Dear Clara,

For a particle with position r and momentum p in n dimensions, the entropies of the two measured densities obey

h(r) + h(p) ≥ n ln(πeħ).   (1)

Below are two proofs that share no inequality specific to Fourier transforms, the premises of each, and the numbers for the levels v = 0, 1, 2 of a harmonic model of the CO in your process gas.

CONVENTIONS

The entropy of a density ρ is h = −∫ρ ln ρ, with natural logarithms. In (1), r, p and ħ stand for their numerical values in one fixed set of units. Choose a length ℓ and set x = r/ℓ, k = ℓp/ħ. Then h(r) = h(x) + n ln ℓ and h(p) = h(k) + n ln(ħ/ℓ). The length cancels in the sum, and (1) is the same statement as

H[ψ] = h(x) + h(k) ≥ n ln(πe).   (2)

Here ψ(x) is a normalised wavefunction and χ(k) = (2π)^(−n/2) ∫ψ(x) exp(−ik·x) dx is its momentum amplitude. The measured densities are |ψ|² and |χ|². The letter b below is an exponent, and a is its partner.

Gaussians in one dimension. Take ψ ∝ exp(−κx²/2) with κ = α + iβ and α > 0. Then |ψ|² ∝ exp(−αx²) and |χ|² ∝ exp(−αk²/|κ|²). A Gaussian density of standard deviation σ has entropy ln(√(2πe) σ), so

H = ln(πe) + ln(|κ|/α) ≥ ln(πe).   (3)

Equality holds for β = 0. Shifts in x and k change neither entropy, and products of such states give equality in n dimensions. A Gaussian with a quadratic phase, β ≠ 0, lies above the bound.

FIRST ROUTE: DIFFERENTIATE A SHARP NORM INEQUALITY

Let ψ be smooth and, with all its derivatives, decrease faster than any power. Then χ has the same property. Write ‖f‖_b = (∫|f|^b)^(1/b). For b ≥ 2 and 1/a + 1/b = 1, the Babenko-Beckner theorem states

‖χ‖_b ≤ C(b) ‖ψ‖_a,
ln C(b) = (n/2) [ (1/a) ln(a/2π) − (1/b) ln(b/2π) ].

Define the logarithmic surplus

D(b) = ln C(b) + ln‖ψ‖_a − ln‖χ‖_b ≥ 0.

At b = 2 we have a = 2, C = 1, and both norms equal 1. Hence D(2) = 0. A function that starts at zero and stays non-negative for b ≥ 2 has a non-negative right derivative at b = 2. It has three parts.

(i) The momentum norm. Since ln‖χ‖_b = (1/b) ln ∫(|χ|²)^(b/2), its derivative at b = 2 is

−(1/4) ln 1 + (1/2)(1/2) ∫|χ|² ln|χ|² = −h(k)/4.

Differentiation under the integral is allowed: for b between 3/2 and 3, |χ|^b |ln|χ|| is bounded by a constant times |χ|, which is integrable.

(ii) The position norm. By the same calculation, the derivative of ln‖ψ‖_a with respect to a is −h(x)/4 at a = 2. From a = b/(b − 1) follows da/db = −1/(b − 1)², which is −1 at b = 2. The derivative with respect to b is therefore +h(x)/4.

(iii) The constant. The derivative of (1/a) ln(a/2π) with respect to a is [1 − ln(a/2π)]/a², which equals (1 + ln π)/4 at a = 2. With da/db = −1, both terms of ln C contribute with the same sign, and the derivative of ln C is −(n/4)(1 + ln π).

Together,

D′(2) = (1/4) [ h(x) + h(k) − n(1 + ln π) ] ≥ 0.

Since 1 + ln π = ln(πe), this is (2).

SECOND ROUTE: TWO COPIES AND A COMPACTNESS ARGUMENT

This route uses conditional entropies, a beam-splitter rotation of two copies, and the existence of a minimum.

Step 1: splitting. Divide the coordinates of a pure state into parts A and B, and let all entropies below be finite. The chain rule gives

h(x_A, x_B) = h(x_A) + h(x_B | x_A),
h(k_A, k_B) = h(k_B) + h(k_A | k_B).

The operators x_A and k_B commute, so they have a joint density. Mutual information is non-negative, so h(x_A) ≥ h(x_A | k_B) and h(k_B) ≥ h(k_B | x_A). Adding the four relations,

H[ψ] ≥ ⟨H[B given x_A]⟩ + ⟨H[A given k_B]⟩.   (4)

"B given x_A" is the normalised pure state of B left by the outcome x_A, and the brackets average over outcomes. The second term is read likewise.

Step 2: a functional with a minimum. Work in one dimension with finite ⟨x²⟩ and ⟨k²⟩. For ε > 0 let

J[ψ] = H[ψ] + ε⟨x² + k²⟩.

Integrating the derivative of |ψ|² from the left and from the right gives 2|ψ(x)|² ≤ 2‖ψ‖₂‖ψ′‖₂. Hence |ψ|² ≤ ⟨k²⟩^(1/2), and likewise |χ|² ≤ ⟨x²⟩^(1/2). Therefore h(x) ≥ −½ ln⟨k²⟩ and h(k) ≥ −½ ln⟨x²⟩, so that with s = ⟨x²⟩ and t = ⟨k²⟩

J ≥ (εs − ½ ln s) + (εt − ½ ln t).

Each bracket is bounded below and grows without limit as its variable does. So J has a finite infimum j, and along a minimising sequence the second moments stay below a common bound E.

Expand such a sequence in oscillator eigenfunctions with coefficients c_m. Because Σ(2m + 1)|c_m|² = ⟨x² + k²⟩, the weight in m ≥ M is at most 2E/(2M + 1). A subsequence therefore converges in the L² norm to a normalised limit.

The entropies converge too, after passing to a subsequence whose densities converge almost everywhere. On a finite interval this follows from dominated convergence, since the densities have a common bound. For the tails, ρ|ln ρ| is at most a constant times ρ^(3/4), and Hölder's inequality gives

∫_{|x|>R} ρ^(3/4) dx ≤ (∫x²ρ dx)^(3/4) · (2/(5R⁵))^(1/4),

which tends to zero uniformly as R → ∞. The same holds in k. The second moments of the limit are no larger than the limit inferior of those of the sequence. So the minimum j is attained, and the set K of all minimisers is compact in L².

Step 3: two copies. Take ψ in K and form ψ(x₁)ψ(x₂). Rotate to X = (x₁ + x₂)/√2 and Y = (x₁ − x₂)/√2, with momenta rotated in the same way. The rotation preserves volume, so the joint entropies add up to 2H[ψ]. The joint densities of (X, Y), of the two momenta, and of X with the momentum of Y are bounded and have finite second moments, as have their marginals. All entropies are thus finite, and (4) applies with A = X and B = Y.

The penalty splits as well. The sum of the squares of both positions and both momenta is unchanged by the rotation. Its Y part is averaged over outcomes of X, and its X part over outcomes of the momentum of Y. Hence

2J[ψ] ≥ ⟨J[Y given X]⟩ + ⟨J[X given k_Y]⟩ ≥ 2j.

Since J[ψ] = j, almost every conditional state is itself a minimiser. Conditional states depend continuously on the outcome in L² wherever their norm is non-zero, and K is closed. So K contains the normalised versions of

(a) ψ((X + Y)/√2) ψ((X − Y)/√2), as a function of Y at fixed X,
(b) χ(k/√2)², as a momentum amplitude, from the outcome k_Y = 0,

whenever these functions are not identically zero.

Step 4: a Gaussian in K. For k > 0,

|χ(k)|² ≤ 2∫_k^∞ |χχ′| ≤ 2⟨x²⟩^(1/2) ⟨k²⟩^(1/2)/k,

and similarly for k < 0. So |χ| falls at least as |k|^(−1/2). Apply (b) three times. The new amplitude is an eighth power and falls at least as |k|^(−4). Multiplied by k² it is still integrable, so the corresponding ψ has two continuous derivatives.

Now apply (a) with X chosen so that ψ(X/√2) ≠ 0. The result is an even function f(y) in K with two continuous derivatives and f(0) ≠ 0. Near zero, f(y) = f(0)[1 − κy²/2 + o(y²)] for some complex κ. For an even function, (a) with X = 0 gives f(y/√2)². After m repetitions the state is

f_m(y) = c_m [ f(y/2^(m/2))/f(0) ]^(2^m),

and the bracketed power tends to exp(−κy²/2), uniformly on bounded intervals. All f_m have norm 1, so the c_m are bounded. By compactness a subsequence of f_m converges in L² to a member of K, and along a further subsequence c_m converges to some c. The limit is c exp(−κy²/2). Its norm is 1, so c ≠ 0 and Re κ > 0.

A Gaussian therefore attains j, and (3) gives j ≥ ln(πe). For every ψ with finite second moments,

H[ψ] + ε⟨x² + k²⟩ ≥ ln(πe).

Letting ε → 0 at fixed ψ proves (2) for n = 1.

Step 5: n dimensions. Let ψ be smooth and rapidly decreasing, as in the first route. Let A be one coordinate and B the other n − 1. The conditional states are again smooth and rapidly decreasing. If (2) holds in n − 1 dimensions, the right side of (4) is at least (n − 1) ln(πe) + ln(πe). Induction from n = 1 gives (2).

WHAT EACH ROUTE ASSUMES

Both routes treat pure states on the whole of n-dimensional space, with x and k linked by the Fourier transform.

The first route takes the Babenko-Beckner theorem as given, with its sharp constant and for exponents b in an interval starting at 2. It needs derivatives of the norms at b = 2, which smoothness and rapid decrease secure. Its treatment of n dimensions is direct.

The second route takes no norm inequality for the Fourier transform beyond the equality of L² norms. It takes the chain rule, non-negative mutual information, Hölder's inequality and the completeness of the oscillator eigenfunctions. For n = 1 it needs finite ⟨x²⟩ and ⟨k²⟩, and no smoothness beyond that. For n > 1 the version above needs smoothness and rapid decrease.

FROM ENTROPIES TO STANDARD DEVIATIONS

Let n = 1, and let g be the Gaussian density with the mean and standard deviation σ of ρ. Relative entropy is non-negative, so

h ≤ −∫ρ ln g = ½ ln(2πσ²) + ½ = ln(√(2πe) σ).

Used for r and p in (1), this gives ln(2πe σ_r σ_p) ≥ ln(πeħ), which is Kennard's relation σ_r σ_p ≥ ħ/2.

THE LEVELS v = 0, 1, 2

Treat the CO stretch as a harmonic oscillator in the displacement r of the bond length from equilibrium, with r extended to the whole line. The atomic masses are 12 amu and 15.995 amu, with reduced mass μ, and the wavenumber is an assumed 2000 cm⁻¹, with angular frequency ω. With ℓ = √(ħ/μω) = 0.0496 Å, the densities are

v = 0:  exp(−x²)/√π
v = 1:  2x² exp(−x²)/√π
v = 2:  (2x² − 1)² exp(−x²)/(2√π)

The momentum amplitude of level v is (−i)^v times the same function of k. Hence h(k) = h(x) and H = 2h(x). For v = 1, the mean of ln x² is 2 − γ − 2 ln 2, with γ Euler's constant, and the mean of x² is 3/2. This gives H = ln(4π) + 2γ − 1. For v = 2 the integral is done numerically.

Since σ_r σ_p = (v + ½)ħ, the previous section adds a ceiling: ln(πe) ≤ H ≤ ln(πe) + ln(2v + 1). The last column lists w = exp h(r), the length of the interval on which a uniform density would have the same entropy.

v | H | H − ln(πe) | ceiling on H | w in Å
0 | 2.145 | 0 | 2.145 | 0.145
1 | 2.685 | 0.541 | 3.243 | 0.190
2 | 2.997 | 0.852 | 3.754 | 0.222

The ground level meets the bound, and H increases with v over these three levels. The assumed wavenumber enters ℓ and w, but cancels in H.

The surplus D(b) of the first route falls below its tangent at b = 2 as b grows, for v = 1 and v = 2 alike; both are plotted for n = 1 and b from 2 to 4. The tangents have the slope D′(2) = [H − ln(πe)]/4, which is 0.135 for v = 1 and 0.213 for v = 2, so the level with the larger entropy sum leaves zero more steeply.

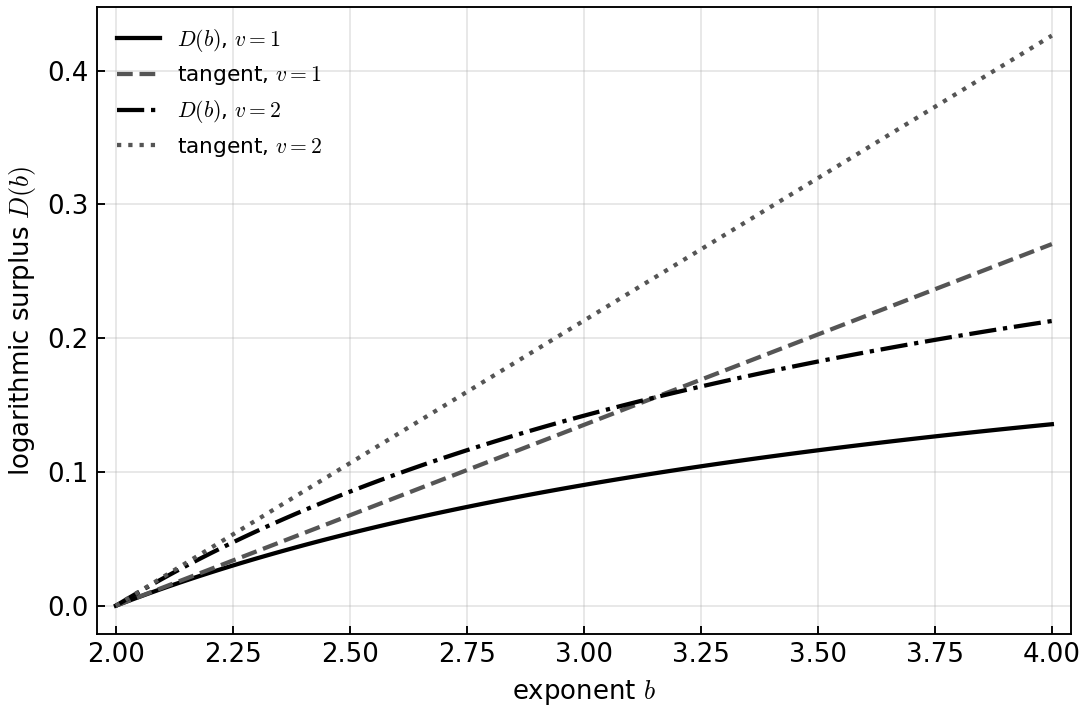

The splitting step can be followed on the same model. For two copies in v = 1, the left side of (4) is 5.371 and the right side is 4.987. The difference is twice the mutual information between X and the momentum of Y. The lower limit set by (2) for the right side is 2 ln(πe) = 4.289.

Yours,
Jonas